# Matched resistive-feedback amplifier

A transconductor with one resistor in its emitter lead and one resistor from collector to base can be matched at both ports at once. This page derives the condition

$$R_F\left(\frac{1}{g_m}+R_s\right)=Z_0^2 ,\qquad S_{21}=1-\frac{R_F}{Z_0},$$

turns it into design equations, and follows the match to higher frequency when a base-emitter capacitance is added. For a field-effect device, read gate, drain and source for base, collector and emitter.

## Premises and conventions

1. The circuit is linear. Voltages and currents are small-signal phasors with time dependence $e^{j\omega t}$.
2. The transconductor is ideal: it draws no base current, and its collector current is $g_m v$, where $v=V_B-V_E$ is the base-emitter voltage and $g_m>0$. The current flows into the collector and out of the emitter, and it does not depend on the collector voltage.
3. The resistor $R_s\ge 0$ joins the emitter to ground. The resistor $R_F>0$ joins the collector to the base.
4. Port 1 lies between base and ground, port 2 between collector and ground. Port currents $I_1$ and $I_2$ count as positive when they flow into the circuit.
5. Both ports have the same real reference resistance $Z_0>0$. The waves are

$$a_i=\frac{V_i+Z_0I_i}{2\sqrt{Z_0}},\qquad b_i=\frac{V_i-Z_0I_i}{2\sqrt{Z_0}},\qquad b=Sa .$$

6. Bias feeds are open circuits and coupling capacitors are short circuits for the signal.

"Matched at both ports" means $S_{11}=S_{22}=0$: each port shows the resistance $Z_0$ when the other is terminated in $Z_0$.

## Step 1: absorb the emitter resistor

Since the base draws no current, the whole collector current flows through $R_s$, and $V_E=R_sg_mv$. The base voltage is therefore

$$V_1=v+V_E=(1+g_mR_s)\,v .$$

The collector current, written in terms of the port voltage, is

$$g_mv=g\,V_1,\qquad g=\frac{g_m}{1+g_mR_s}=\frac{1}{1/g_m+R_s}.$$

The transconductor and its emitter resistor act together as a grounded transconductor of value $g$. The resistance $1/g_m$ adds to $R_s$ in series.

## Step 2: write the admittance matrix

The feedback resistor carries the current $(V_1-V_2)/R_F$ from base to collector. Kirchhoff's current law at the two ports gives

$$I_1=\frac{V_1-V_2}{R_F},\qquad I_2=gV_1+\frac{V_2-V_1}{R_F}.$$

Two pure numbers shorten the algebra:

$$r=\frac{R_F}{Z_0},\qquad \kappa=gZ_0 .$$

Multiplying the currents by $Z_0$ gives $Z_0I=yV$ with the normalized admittance matrix

$$y=\begin{pmatrix}1/r&-1/r\\ \kappa-1/r&1/r\end{pmatrix}.$$

The two diagonal entries are equal. This equality is what will allow one condition to match both ports.

## Step 3: convert to scattering parameters

Inserting $Z_0I=yV$ into the wave definitions gives

$$a=\frac{(1+y)V}{2\sqrt{Z_0}},\qquad b=\frac{(1-y)V}{2\sqrt{Z_0}},$$

where 1 stands for the unit matrix. Eliminating $V$ yields

$$S=(1-y)(1+y)^{-1}=2(1+y)^{-1}-1 .$$

The second form follows from $1-y=2-(1+y)$. The determinant needed for the inverse is

$$\det(1+y)=\left(1+\frac1r\right)^2+\frac1r\left(\kappa-\frac1r\right)=\frac{r+\kappa+2}{r}.$$

The terms in $1/r^2$ have cancelled. The determinant is positive because $r$ and $\kappa$ are positive, so the inverse exists:

$$(1+y)^{-1}=\frac{1}{r+\kappa+2}\begin{pmatrix}r+1&1\\1-r\kappa&r+1\end{pmatrix}.$$

Doubling this matrix and subtracting the unit matrix gives

$$S=\frac{1}{r+\kappa+2}\begin{pmatrix}r-\kappa&2\\2(1-r\kappa)&r-\kappa\end{pmatrix}.$$

For instance, the upper left numerator is $2(r+1)-(r+\kappa+2)=r-\kappa$.

## Step 4: impose the match

Both reflection coefficients equal $(r-\kappa)/(r+\kappa+2)$. They vanish together if and only if $r=\kappa$. In circuit quantities this reads $R_F/Z_0=gZ_0$, or

$$\boxed{R_F=\frac{Z_0^2}{1/g_m+R_s}} .$$

A larger emitter resistor thus calls for a smaller feedback resistor. The dimensions agree: a squared resistance is divided by a resistance.

Setting $\kappa=r$ in the other two entries gives

$$S_{21}=\frac{2(1-r^2)}{2(1+r)}=1-r=1-\frac{R_F}{Z_0},\qquad S_{12}=\frac{1}{1+r}=\frac{Z_0}{Z_0+R_F}.$$

For $r>1$ the forward transmission is negative, so the amplifier inverts. At $r=1$ the current fed forward through $R_F$ cancels the transconductor current in the load, and $S_{21}$ vanishes.

### A check by following the currents

Terminate port 2 in $Z_0$ and take $V_2=(1-r)V_1$ from the result. The input current is the current in the feedback resistor:

$$I_1=\frac{V_1-V_2}{R_F}=\frac{rV_1}{rZ_0}=\frac{V_1}{Z_0}.$$

The input resistance is $Z_0$, as required. At the collector, the transconductor and the load together take

$$gV_1+\frac{V_2}{Z_0}=\frac{r+(1-r)}{Z_0}V_1=\frac{V_1}{Z_0},$$

which equals the current arriving through $R_F$. Kirchhoff's law holds at both nodes.

## Step 5: design from the wanted gain

Let $A=|S_{21}|$ be the wanted voltage-wave gain of an inverting amplifier. Then $r=1+A$, and the two resistors follow:

$$R_F=(1+A)Z_0,\qquad R_s=\frac{Z_0}{1+A}-\frac1{g_m}.$$

The first equation fixes the feedback resistor without reference to the transistor. The second assigns to $R_s$ whatever part of $Z_0/(1+A)$ is not already supplied by $1/g_m$.

The premise $R_s\ge0$ sets a limit. With $m=g_mZ_0$ it becomes

$$1+A\le m,\qquad A\le g_mZ_0-1 .$$

The largest matched gain for a given $g_m$ is reached at $R_s=0$. To obtain more gain while keeping both matches in this circuit, $g_m$ must rise.

## Step 6: effect of a mismatched load

Let the load have reflection coefficient $\Gamma_L$, so that $a_2=\Gamma_Lb_2$. In the matched amplifier $S_{11}=S_{22}=0$, which leaves $b_2=S_{21}a_1$ and $b_1=S_{12}a_2$. The input reflection coefficient is

$$\Gamma_{\rm in}=S_{12}S_{21}\Gamma_L=\frac{1-r}{1+r}\,\Gamma_L .$$

Because $|1-r|<1+r$ for positive $r$, the input reflection is smaller in magnitude than any nonzero load reflection. With a passive load, $|\Gamma_L|\le1$, it follows that $|\Gamma_{\rm in}|<1$.

The factor also shows the price of gain. Written as $(r-1)/(r+1)$ for $r>1$, it increases with $r$, so a higher matched gain passes a larger share of the load reflection to the input.

## Step 7: effect of a change in transconductance

Keep both resistors fixed and let $g_m$ depart from its design value. The general matrix of step 3 still applies, with a new $\kappa$. With $\rho=R_s/Z_0$,

$$\kappa=\frac{m}{1+m\rho},\qquad \frac{d\kappa}{dm}=\frac{1}{(1+m\rho)^2}=\frac{\kappa^2}{m^2}.$$

At the matched point, differentiation of $(r-\kappa)/(r+\kappa+2)$ with respect to $\kappa$ gives $-1/[2(r+1)]$. To first order in the relative change $\delta=\Delta g_m/g_m$, both reflection coefficients are therefore

$$S_{11}=S_{22}\simeq-\frac{r^2}{2m(r+1)}\,\delta .$$

At fixed $r$, a larger $m$ reduces this sensitivity. The design equation then assigns more of the series resistance to $R_s$, which does not change with $g_m$.

## Step 8: add the base-emitter capacitance

The match derived so far does not depend on frequency because the model contains no reactance. Now add a capacitance $C$ between base and emitter. Keep premises 1 and 3 to 6, keep the collector current $g_mv$, and keep both resistors at their matched values.

The core now draws the base current $j\omega Cv$. Define its transition frequency as the frequency at which base and collector currents have equal magnitude:

$$f_T=\frac{g_m}{2\pi C}.$$

Both currents return through $R_s$, so

$$V_1=\left[1+(g_m+j\omega C)R_s\right]v=(1+g_mR_s)(1+\rho x)\,v,\qquad x=\frac{j\omega CZ_0}{1+g_mR_s}.$$

The match gives $1+g_mR_s=m/r$. Hence

$$x=\frac{j\omega C\,r}{g_m}=jr\,\frac{f}{f_T}.$$

Dividing the base and collector currents by $V_1$ yields the changed entries of the normalized matrix:

$$y_{11}=\frac1r+\frac{x}{1+\rho x},\qquad y_{21}=\frac{r}{1+\rho x}-\frac1r .$$

The entries $y_{12}=-1/r$ and $y_{22}=1/r$ remain. The determinant of $1+y$, multiplied by $r(1+\rho x)$, is

$$D=(r+2)(1+\rho x)+r+x(r+1)=2(r+1)+Px,$$

$$P=r+1+(r+2)\rho .$$

From $S=2(1+y)^{-1}-1$, the input and output reflections are

$$S_{11}=\frac{2(r+1)(1+\rho x)-D}{D}=\frac{(r\rho-r-1)x}{D},$$

$$S_{22}=\frac{2\left[(r+1)(1+\rho x)+rx\right]-D}{D}=\frac{(r\rho+r-1)x}{D}.$$

The match condition, divided by $Z_0^2$, reads $r(\rho+1/m)=1$. Replacing $r\rho$ by $1-r/m$ simplifies both numerators:

$$S_{11}=-\frac{r(1+1/m)\,x}{D},\qquad S_{22}=\frac{r(1-1/m)\,x}{D}.$$

The off-diagonal entries of the inverse give the transmissions

$$S_{21}=\frac{2(1-r^2+\rho x)}{D},\qquad S_{12}=\frac{2(1+\rho x)}{D}.$$

At $x=0$ all four expressions return to the results of step 4. For $m>1$ the output reflection is smaller than the input reflection by the factor $(m-1)/(m+1)$ at every nonzero frequency of this model.

### The frequency limit set by input reflection

Let $\Omega=f/f_T$. Taking the magnitude of $S_{11}$ with $x=jr\Omega$ gives

$$|S_{11}|=\frac{r^2(1+1/m)\,\Omega}{\sqrt{4(r+1)^2+P^2r^2\Omega^2}} .$$

This function has the form $\alpha\Omega/\sqrt{\beta+\gamma\Omega^2}$ with positive constants. Its derivative, $\alpha\beta/(\beta+\gamma\Omega^2)^{3/2}$, is positive, so the reflection rises steadily with frequency. Suppose the allowed magnitude is $\Gamma$. Squaring $|S_{11}|=\Gamma$ and solving for $\Omega$ yields

$$\Omega_{\max}=\frac{2\Gamma(r+1)}{r\sqrt{r^2(1+1/m)^2-\Gamma^2P^2}},$$

provided that $\Gamma P<r(1+1/m)$. If this inequality fails, the reflection stays below $\Gamma$ at every finite frequency of the model.

To first order in $\Omega$, the reflection magnitude is $r^2(1+1/m)\Omega/[2(r+1)]$. At fixed $m$ the factor $r^2/(r+1)$ increases with $r$, since its derivative is $(r^2+2r)/(r+1)^2$. More matched gain therefore leaves less bandwidth for a given small reflection limit.

## Numerical illustration: a bipolar gain block to 40 GHz

Take a model of an InP bipolar gain block with $g_m$ = 120 mS and $Z_0$ = 50 Ω. The wanted low-frequency gain is 10 dB, and the upper band edge is 40 GHz. The transition frequency of the core is assumed to be 300 GHz. The results belong to this model; no bulk property of InP enters the formulas.

**Gain limit.** The product $m=g_mZ_0$ is 6. The largest matched gain is thus $A=m-1$ = 5, or 14.0 dB. The wanted gain lies below this limit.

**Resistors.** The wanted gain corresponds to $A$ = 3.16, so $r=1+A$ = 4.16. The design equations give

- $R_F$ = 208 Ω,
- $1/g_m$ = 8.33 Ω,
- $R_s$ = 3.68 Ω.

**Scattering parameters.** The formulas of steps 4 and 8 give these magnitudes:

| Quantity | Low-frequency limit | At 40 GHz |
|---|---|---|
| Input reflection, $\lvert S_{11}\rvert$ | 0 | 0.250 |
| Output reflection, $\lvert S_{22}\rvert$ | 0 | 0.178 |
| Forward transmission, $\lvert S_{21}\rvert$ | 3.16 | 3.03 |
| Reverse transmission, $\lvert S_{12}\rvert$ | 0.194 | 0.186 |

At the band edge the gain is 9.62 dB, compared with 10 dB at low frequency. The input return loss, $-20\log_{10}|S_{11}|$, is 12.0 dB.

**Tolerance.** If $g_m$ is 10 percent below its design value and the resistors are unchanged, the matrix of step 3 gives a low-frequency reflection of 0.0297 at each port.

**Required transition frequency.** Let the input reflection magnitude be limited to 0.3 up to 40 GHz. The bound $f/f_T\le\Omega_{\max}$ then requires $f_T$ to be at least 245 GHz. The assumed 300 GHz meets this requirement.

The input reflection is compared with the output reflection as the frequency rises, with $g_m$ = 120 mS, $Z_0$ = 50 Ω, $f_T$ = 300 GHz and both resistors held at their design values. Both start from zero, but the input reflection rises faster and reaches the limit of 0.3 at 49.0 GHz, beyond the band edge. The output reflection meets the same level only at a higher frequency, so the input port sets the limit.

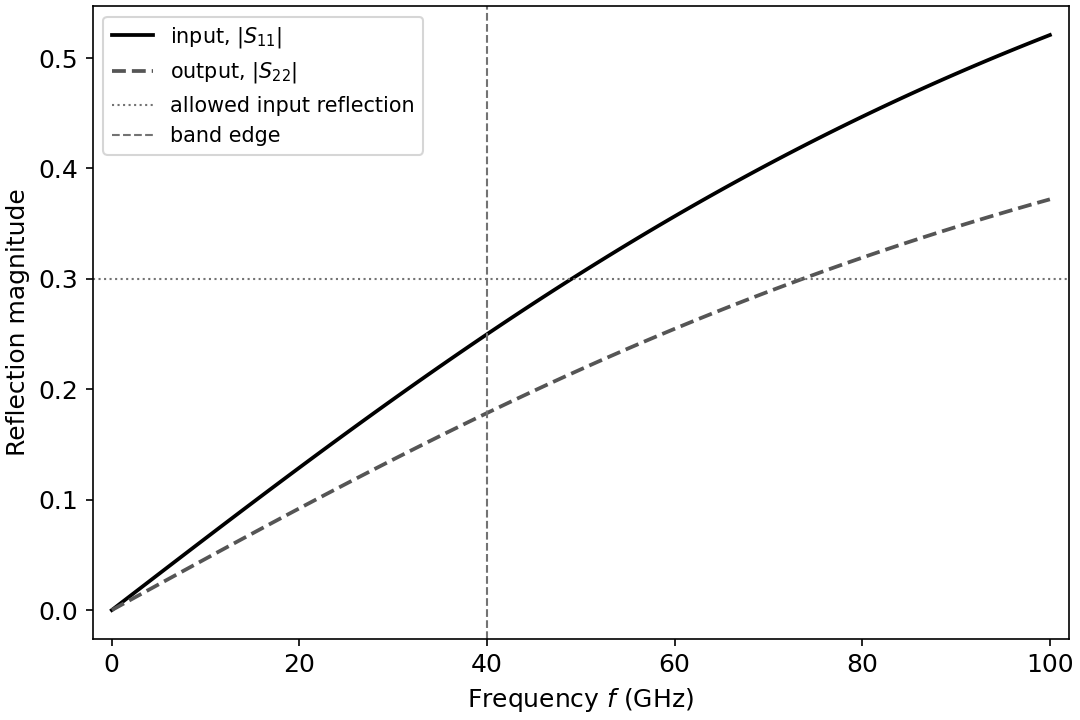

